# Gas-gap conductance with temperature jumps

I want the heat conductance per area of a thin gas layer between a hot plate and a wafer when the gas next to each solid does not take the temperature of that solid. The plan is to balance energy at one wall, turn the balance into an equivalent length of gas, and add the lengths.

## Premises and conventions

The plate surface is at $x=0$ with temperature $T_1$, and the wafer's lower surface is at $x=d$ with temperature $T_2$. The heat flux $q$ is positive from plate to wafer. I assume:

1. The surfaces are parallel and smooth, the state is steady, and all quantities depend on $x$ alone. The gas has no mean velocity. I count heat carried by the gas and leave radiation out of $h_g$.
2. The gas is ideal. Each molecule has mass $m$ and, besides its translation, an internal energy $\varepsilon$ with mean $\zeta k_BT/2$, where $\zeta$ is constant.
3. $|T_1-T_2|\ll T_m$, with $T_m=(T_1+T_2)/2$. I keep first order in temperature differences, so coefficients multiplying such differences are evaluated at $T_m$.
4. The mean free path $\lambda$ is much smaller than $d$. In the interior, Fourier's law holds with conductivity $k_g$.
5. The velocity distribution of molecules arriving at a wall is the interior distribution continued to that wall. The temperature $T_g$ in it is therefore the interior profile extrapolated to the wall. This is Maxwell's closure of the wall problem.
6. Each wall has one accommodation coefficient $a_i$, with $0<a_i\le 1$, for the total molecular energy.

The mean free path is defined through the viscosity $\mu$:

$$\mu=\tfrac12\rho\bar c\,\lambda,\qquad \bar c=\sqrt{\frac{8k_BT_m}{\pi m}}.$$

With $\rho=mp/(k_BT_m)$ this convention reads

$$\lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT_m}{2m}}.$$

The heat capacities $c_v$ and $c_p$ are per mass, $\gamma=c_p/c_v$, and $\mathrm{Pr}=\mu c_p/k_g$.

## Step 1: energy carried to a wall by an equilibrium gas

I first take a Maxwell distribution at temperature $T$ and number density $n$. The number of molecules crossing unit area per time from one side is

$$J=n\int_0^\infty c_x\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mc_x^2/2k_BT}\,dc_x
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar c}{4},$$

where the last form uses $\bar c$ at the same temperature.

Next I need the mean energy of a crossing molecule. Crossing weights the distribution with $c_x$. Setting $s=mc_x^2/(2k_BT)$, the mean energy of the normal motion becomes

$$k_BT\,\frac{\int_0^\infty s\,e^{-s}ds}{\int_0^\infty e^{-s}ds}=k_BT .$$

The two tangential motions and the internal energy are independent of $c_x$, so they keep their ordinary means, $k_BT$ together and $\zeta k_BT/2$. The total is

$$\left(2+\frac{\zeta}{2}\right)k_BT\equiv C\,T .$$

To express $C$ through $\gamma$, I use the heat capacity per molecule at constant volume, $mc_v=(3+\zeta)k_B/2$, and the ideal-gas relation $m(c_p-c_v)=k_B$. The latter gives $mc_v=k_B/(\gamma-1)$. Hence

$$C=mc_v+\frac{k_B}{2}=\frac{k_B}{\gamma-1}+\frac{k_B}{2}=\frac{\gamma+1}{2(\gamma-1)}\,k_B=\frac{\gamma+1}{2}\,mc_v .$$

The one-sided energy flux of the equilibrium gas is $JCT$.

## Step 2: the share of the heat flux in the arriving stream

The interior gas conducts heat, so its distribution is not quite Maxwellian. To first order in the temperature gradient I write

$$f=f_0\,[1+c_xA(c,\varepsilon)],$$

where $f_0$ is the local equilibrium distribution and $A$ depends on the speed $c$ and on $\varepsilon$. This is the form of the first-order Chapman–Enskog correction for an isotropic gas at rest.

The correction to the particle flux has the integrand $c_x^2Af_0$, which is even in $c_x$. Its integral over all velocities is zero because there is no mean flow, and so its integral over either half of velocity space is zero. The number flux arriving at a wall therefore remains $J$.

The correction to the energy flux has the integrand $c_x^2(mc^2/2+\varepsilon)Af_0$, which is also even in $c_x$. Its integral over all velocities is $q$, because $f_0$ itself carries no net energy. Each half of velocity space contributes $q/2$.

At the wafer the arriving molecules have $c_x>0$, and their energy flux is

$$E_{\rm in}^{(2)}=JCT_{g2}+\frac q2 .$$

At the plate the arriving molecules have $c_x<0$. Their energy flows toward negative $x$, so a positive contribution $q/2$ to the flux along $x$ reduces it:

$$E_{\rm in}^{(1)}=JCT_{g1}-\frac q2 .$$

## Step 3: energy balance at the two walls

No molecules accumulate at a wall, so $J$ molecules leave for every $J$ that arrive. If they left in equilibrium with wall $i$, they would carry $JCT_i$. The accommodation coefficient is defined as the fraction of the possible energy exchange that takes place:

$$E_{\rm in}^{(i)}-E_{\rm out}^{(i)}=a_i\left(E_{\rm in}^{(i)}-JCT_i\right).$$

At the wafer the left side is $q$. Inserting the arriving flux gives

$$q=a_2\left[JC(T_{g2}-T_2)+\frac q2\right]
\;\Rightarrow\;
T_{g2}-T_2=\frac{2-a_2}{2a_2}\,\frac{q}{JC}.$$

At the plate the left side is $-q$, and

$$-q=a_1\left[JC(T_{g1}-T_1)-\frac q2\right]
\;\Rightarrow\;
T_1-T_{g1}=\frac{2-a_1}{2a_1}\,\frac{q}{JC}.$$

For $q>0$ both jumps are drops in the direction of the heat flow.

## Step 4: the jump as a length of gas

I define $g_i$ as the thickness of gas of conductivity $k_g$ across which the flux $q$ produces the same drop:

$$\text{jump}_i=\frac{q\,g_i}{k_g},\qquad g_i=\frac{2-a_i}{2a_i}\,\frac{k_g}{JC}.$$

Steps 1 and the mean-free-path convention give, with $\rho=mn$,

$$JC=\frac{n\bar c}{4}\cdot\frac{\gamma+1}{2}\,mc_v=\frac{(\gamma+1)\rho\bar c\,c_v}{8}
=\frac{(\gamma+1)\mu c_v}{4\lambda}.$$

Substitution yields

$$g_i=\frac{2-a_i}{a_i}\,\frac{2\lambda}{\gamma+1}\,\frac{k_g}{\mu c_v}.$$

Since $c_v=c_p/\gamma$, the last factor is $k_g/(\mu c_v)=\gamma/\mathrm{Pr}$. Therefore

$$g_i=\frac{2-a_i}{a_i}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}} .$$

The numerical factor belongs to the definition $\mu=\rho\bar c\lambda/2$. A mean free path defined with another factor would change the prefactor by the inverse factor and leave $g_i$ unchanged.

At $a_i=1$ the length is still positive. Full accommodation thus leaves a jump, because in the balance of Step 3 the distortion of the arriving distribution accounts for only $q/2$, and the other half of the flux needs a difference between $T_{gi}$ and $T_i$.

## Step 5: the whole gap

In the interior, steady conduction makes $q$ independent of $x$. With $k_g$ evaluated at $T_m$, the profile is linear, and its extrapolated end temperatures satisfy

$$T_{g1}-T_{g2}=\frac{q\,d}{k_g}.$$

Adding the plate jump, the interior drop and the wafer jump gives

$$T_1-T_2=\frac{q}{k_g}\,(g_1+d+g_2).$$

The conductance per area, $h_g=q/(T_1-T_2)$, follows:

$$\boxed{\,h_g=\frac{k_g}{d+g_1+g_2}\,}$$

The corresponding resistance is

$$\frac1{h_g}=\frac d{k_g}+\frac{1}{JC}\left(\frac1{a_1}+\frac1{a_2}-1\right),$$

because $(2-a_i)/(2a_i)=1/a_i-1/2$. At fixed gas state, $1/h_g$ is linear in $d$. Its slope gives $k_g$, and its intercept gives the sum $1/a_1+1/a_2$ if $JC$ is known. The intercept does not separate the two coefficients.

## Step 6: a check on the intercept

I can test the wall term by a separate calculation without collisions in the gap. Let $E_+$ be the energy flux leaving the plate and $E_-$ the energy flux leaving the wafer, with the same number flux $J$ in both streams. Each stream reaches the other wall unchanged, so $q=E_+-E_-$. The definition of accommodation gives

$$q=a_1(JCT_1-E_-),\qquad q=a_2(E_+-JCT_2).$$

Solving for $E_-$ and $E_+$ and subtracting,

$$q=JC(T_2-T_1)+q\left(\frac1{a_1}+\frac1{a_2}\right),$$

and hence

$$\frac{q}{T_1-T_2}=\frac{JC}{1/a_1+1/a_2-1}.$$

This equals the boxed expression continued to $d=0$. The premise $\lambda\ll d$ fails there, so the agreement is a check on the algebraic form at that endpoint and does not extend the derivation to intermediate gaps.

## Numerical illustration: nitrogen under a wafer

The gap is 5 µm, the nitrogen pressure is 100 kPa, the plate is at 400 K and the wafer's lower surface is at 398 K. I treat nitrogen as a model gas of molecular mass 28 amu with two classical rotational degrees of freedom and no vibrational contribution. Then $\zeta=2$ and $\gamma=7/5$.

The remaining parameters are assumed: viscosity 2.2 × 10⁻⁵ Pa s, Prandtl number 0.7, and accommodation coefficients 0.8 at the plate and 0.9 at the wafer. The numbers below are results of this model.

From $c_p=\gamma k_B/[(\gamma-1)m]$ and $k_g=\mu c_p/\mathrm{Pr}$ I get a conductivity of 0.0327 W/(m K). The other lengths and fluxes follow from the formulas above:

| Quantity | Value |
|---|---|
| Mean free path $\lambda$ | 94.9 nm |
| Plate jump length $g_1$ | 0.237 µm |
| Wafer jump length $g_2$ | 0.193 µm |
| Conductance without jumps, $k_g/d$ | 6530 W/(m² K) |
| Conductance with jumps, $h_g$ | 6010 W/(m² K) |
| Heat flux $q$ | 1.20 W/cm² |

The mean free path is less than one twentieth of the gap, and the temperature difference is less than one hundredth of $T_m$, in line with premises 3 and 4.

The total drop divides into 0.0874 K at the plate, 1.84 K across the interior and 0.0712 K at the wafer. The jumps lower the conductance by 7.93 percent from $k_g/d$. In this model, the gas layer conducts heat as if the wafer stood 5.43 µm above the plate with no temperature jump at either surface.

Step 5 gives the conductance as a function of the gap width $d$, plotted here with and without the jump lengths for nitrogen at 100 kPa, with the temperatures, gas properties and accommodation coefficients held at the values above. The jumps lower the conductance at every gap shown, most strongly in narrow gaps, and the two curves draw together as the gap widens.

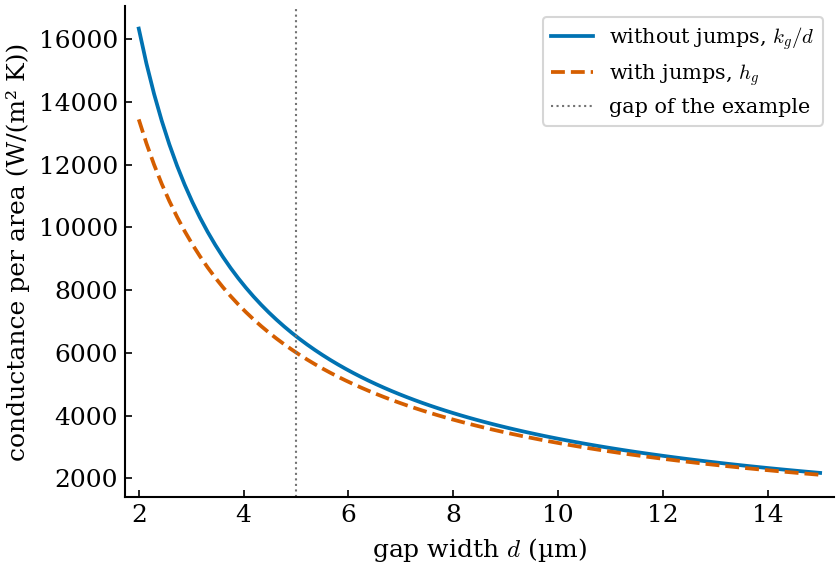

